\section*{Does the line keep its atom count? Residual aluminium beside a self-formed barrier}

\textbf{Lecturer.} A copper-aluminium line has a rectangular cross-section of width $w$ and height $H$ as deposited. It holds $N$ atoms per volume, both species counted, and $c_0$ is the atomic fraction of aluminium. During an anneal, aluminium leaves the metal and forms an oxide of thickness $d$ along the bottom and the two side walls, outside the rectangle. The oxide contains $n$ aluminium atoms per volume. All of them come from the line, and the oxygen comes from the dielectric. We count the oxide as three flat strips of widths $w$, $H$ and $H$, without corner pieces. What is the added resistivity afterwards?

\textbf{Student.} Per length of line, the metal starts with $NwH$ atoms, and the oxide takes $nd(w+2H)$ of them. I divide the second number by the first:
\begin{equation}
q=\frac{nd(w+2H)}{NwH}=\frac{nd}{N}\left(\frac1H+\frac2w\right).
\label{eq:q}
\end{equation}
The aluminium fraction falls from $c_0$ to
\begin{equation}
c=c_0-q ,
\label{eq:simple}
\end{equation}
and in the dilute limit the added resistivity is $\alpha c$, where $\alpha$ is the resistivity per unit atomic fraction of dissolved aluminium. I see no assumption in a subtraction.

\textbf{Lecturer.} The subtraction is sound. The assumption sits in the division. Write the fraction as what it is, aluminium atoms over all atoms left in the metal. Which total did you put in the denominator of equation~(\ref{eq:simple})?

\textbf{Student.} $NwH$, the total I started with.

\textbf{Lecturer.} That total includes the atoms that have left. Take ten atoms, three of them aluminium, and remove two aluminium atoms. One aluminium atom remains among eight, so the fraction is $1/8$. Your formula gives $3/10-2/10=1/10$. It assumes that the number of metal atoms per length stays fixed while aluminium leaves.

\subsection*{Dropping the fixed count}

\textbf{Student.} Then I repeat the count with the right denominator. Let $s=c_0-q$ be the number of aluminium atoms left per as-deposited atom. The metal retains $1-q$ atoms per as-deposited atom, so
\begin{equation}
\bar c=\frac{c_0-q}{1-q}=\frac{s}{1-q}.
\label{eq:full}
\end{equation}
But I distrust a formula that compares the start with the end. The fraction changes throughout the anneal, and so does the total.

\textbf{Lecturer.} Follow it step by step, then. Let $x$ be the number of atoms removed so far per as-deposited atom. No copper leaves, so the copper count is conserved:
\begin{equation}
(1-\bar c)(1-x)=1-c_0 .
\end{equation}
Differentiate this with respect to $x$ and solve for the slope:
\begin{equation}
\frac{d\bar c}{dx}=-\frac{1-\bar c}{1-x}=-\frac{1-c_0}{(1-x)^2}.
\end{equation}
Integration from $x=0$ to $x=q$ gives
\begin{equation}
\bar c=c_0-(1-c_0)\frac{q}{1-q}=\frac{c_0-q}{1-q},
\end{equation}
which is equation~(\ref{eq:full}) again. The history of the anneal drops out because the copper count and the total removal fix the end state.

\textbf{Student.} So the first correction follows from the geometric series. With $s$ held fixed,
\begin{equation}
\bar c=s\,(1+q+q^2+\cdots),\qquad
\Delta c_1=q\,s=q\,(c_0-q).
\label{eq:first}
\end{equation}
The added resistivity rises by $\alpha qs$ at this order. What do I lose by stopping there?

\textbf{Lecturer.} Subtract the first two terms from equation~(\ref{eq:full}):
\begin{equation}
\bar c-s-qs=\frac{q^2s}{1-q}.
\end{equation}
The full correction is $\bar c-s=qs/(1-q)$. The first term therefore misses a share $q$ of the full correction. These formulas hold for $0\le q<1$ and $c_0\ge q$. For $c_0<q$ the line contains too little aluminium to complete the layer.

\subsection*{The size in a line 30 nm wide}

\textbf{Student.} With $q$ small, this looks like bookkeeping. Show me that it matters for a line 30 nm wide with 1 nm of oxide.

\textbf{Lecturer.} We need a model line. I assume a height of 60 nm, $N=$ 85 nm$^{-3}$, $n=$ 40 nm$^{-3}$, a starting fraction $c_0$ of 5\,\% and $\alpha=$ 1000 $\Omega$\,nm. The results belong to this model. Equation~(\ref{eq:q}) gives $q=$ 3.92\,\%, which is also the smallest starting fraction that can complete the layer.

\textbf{Student.} Then my fixed count leaves $s=$ 1.08\,\%, and the added resistivity is 10.78 $\Omega$\,nm.

\textbf{Lecturer.} The shrinking count gives $\bar c=$ 1.12\,\% and 11.22 $\Omega$\,nm. The first correction is 0.423 $\Omega$\,nm, and the full one is 0.440 $\Omega$\,nm. Relative to your added resistivity, the full correction is 4.08\,\%. Its relative size is $q/(1-q)$, so changing $c_0$ does not change it as long as aluminium remains in the line.

\textbf{Student.} I object to the order of the terms. You keep $\alpha qs$, a product of two small fractions, but the law $\alpha c$ has already dropped terms in $c^2$. Those could be just as large.

\textbf{Lecturer.} They can be, and we can test it with a curved law. Take Nordheim's form for a random alloy, $\alpha\bar c(1-\bar c)$, as a second model with the same initial slope. Insert equation~(\ref{eq:full}) and keep terms up to second order in $q$ and $s$ together:
\begin{equation}
\alpha\bar c(1-\bar c)\simeq \alpha s+\alpha s\,(q-s).
\label{eq:nordheim}
\end{equation}
The shrinking count contributes $+\alpha qs$ and the curvature contributes $-\alpha s^2$. In our line $s<q$, so their sum remains positive. It is 0.307 $\Omega$\,nm instead of 0.423 $\Omega$\,nm. At $s=q$, which means $c_0=2q$, the two terms cancel. Below I return to the linear law, so that the effect of the atom count stands alone.

The competition between the two second-order terms in equation~(\ref{eq:nordheim}) is plotted against the starting fraction $c_0$, with $q=$ 3.92\,\%, $\alpha=$ 1000 $\Omega$\,nm and the other values of the model line held fixed. Their sum is positive at low $c_0$, where the shrinking count outweighs the curvature, and passes through zero at $c_0=2q=$ 7.84\,\%. Beyond that dose the curvature wins and the sum is negative.

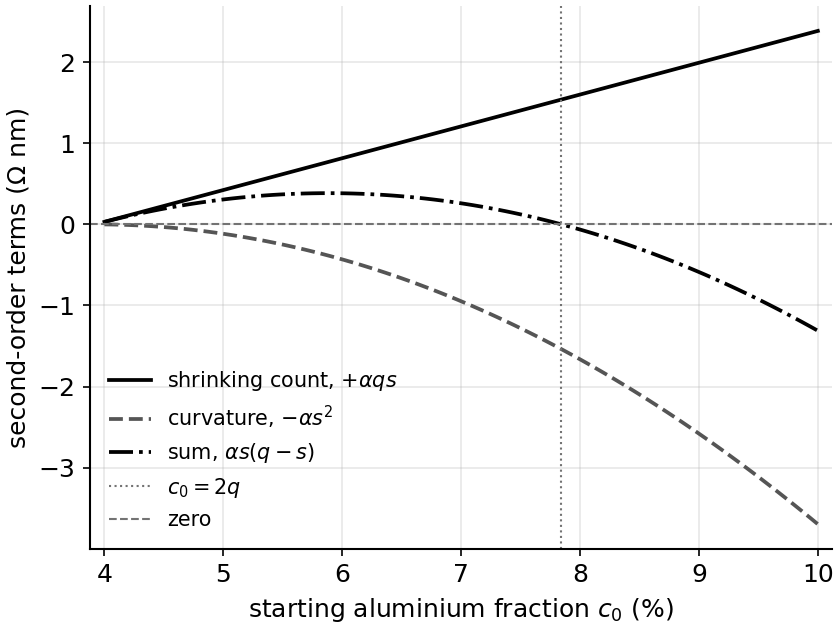

\subsection*{When copper flows in}

\textbf{Student.} Here is my defence of the fixed count. Suppose the line is connected to a reservoir of pure copper during the anneal. Copper atoms could then fill the places that aluminium leaves.

\textbf{Lecturer.} That premise does rescue your formula. Let copper replace a share $f$ of the departed atoms, with no further exchange of aluminium. The metal then has $1-q+fq$ atoms per as-deposited atom, and
\begin{equation}
\bar c_f=\frac{s}{1-(1-f)q}\simeq s+(1-f)\,q\,s .
\label{eq:refill}
\end{equation}
For $f=1$ we recover equation~(\ref{eq:simple}) without a correction. For $f=0$ we recover equation~(\ref{eq:full}). With $f=1/2$ the added resistivity of our line exceeds your value by 0.216 $\Omega$\,nm. The assumption can now be stated physically: every aluminium atom that leaves is replaced by one copper atom.

\subsection*{The same missing atoms in the resistance}

\textbf{Student.} Without replacement, the line has lost atoms. Doesn't it also lose cross-section?

\textbf{Lecturer.} It does if the vacated sites close up. Let the metal keep $N$ atoms per volume and the line keep its length. Its cross-section then shrinks from $wH$ to $(1-q)wH$. If the whole loss appears at the top, the surface sinks by $qH$, here 2.35 nm. Let $\rho_0$ be the resistivity of the line without dissolved aluminium, and let it stay the same as the section shrinks. The resistance per length is
\begin{equation}
R'=\frac{1}{wH}\,\frac{\rho_0+\alpha s/(1-q)}{1-q}.
\label{eq:R}
\end{equation}

\textbf{Student.} One factor $1/(1-q)$ comes from the composition and one from the area. To first order in $q$ at fixed $s$ I get
\begin{equation}
wH\,R'\simeq \rho_0+\alpha s+q\,(\rho_0+2\alpha s).
\label{eq:Rfirst}
\end{equation}
The aluminium term is corrected twice, and the copper term once.

\textbf{Lecturer.} Now assume $\rho_0=$ 50 $\Omega$\,nm for the model line. The fixed count gives $wHR'=$ 60.78 $\Omega$\,nm. Equation~(\ref{eq:R}) gives 63.72 $\Omega$\,nm, which is 4.84\,\% more. In the first correction, $q\rho_0$ contributes 1.96 $\Omega$\,nm and $2q\alpha s$ contributes 0.846 $\Omega$\,nm.

\textbf{Student.} So the larger part has nothing to do with the residual aluminium. It is the area that the departed atoms used to fill.

\textbf{Lecturer.} Yes, under the premise that the sites close up. The change in composition, equation~(\ref{eq:full}), follows from counting atoms and does not need that premise.

\subsection*{Choosing the dose}

\textbf{Student.} Suppose I am given a budget for the added resistivity and must choose $c_0$. Does the correction tell me to add more aluminium or less?

\textbf{Lecturer.} Call the budget $\Delta\rho$ and the permitted fraction $\tau=\Delta\rho/\alpha$. Set $\bar c=\tau$ in equation~(\ref{eq:full}) and solve for the dose:
\begin{equation}
c_0=q+(1-q)\,\tau .
\label{eq:dose}
\end{equation}
The fixed count would give $q+\tau$, which is too large by $q\tau$.

\textbf{Student.} For an assumed budget of 10 $\Omega$\,nm, the fixed count allows 4.92\,\%, while equation~(\ref{eq:dose}) allows 4.88\,\%. If I used the larger dose, the residual fraction would be $\tau/(1-q)$, and the added resistivity would be 10.41 $\Omega$\,nm. I would exceed the budget.

\textbf{Lecturer.} And for $\tau=0$ both rules give $c_0=q$. The dose that just completes the layer is unaffected by the assumption, because no aluminium is left whose fraction could depend on the denominator. The correction acts on the aluminium supplied beyond that dose.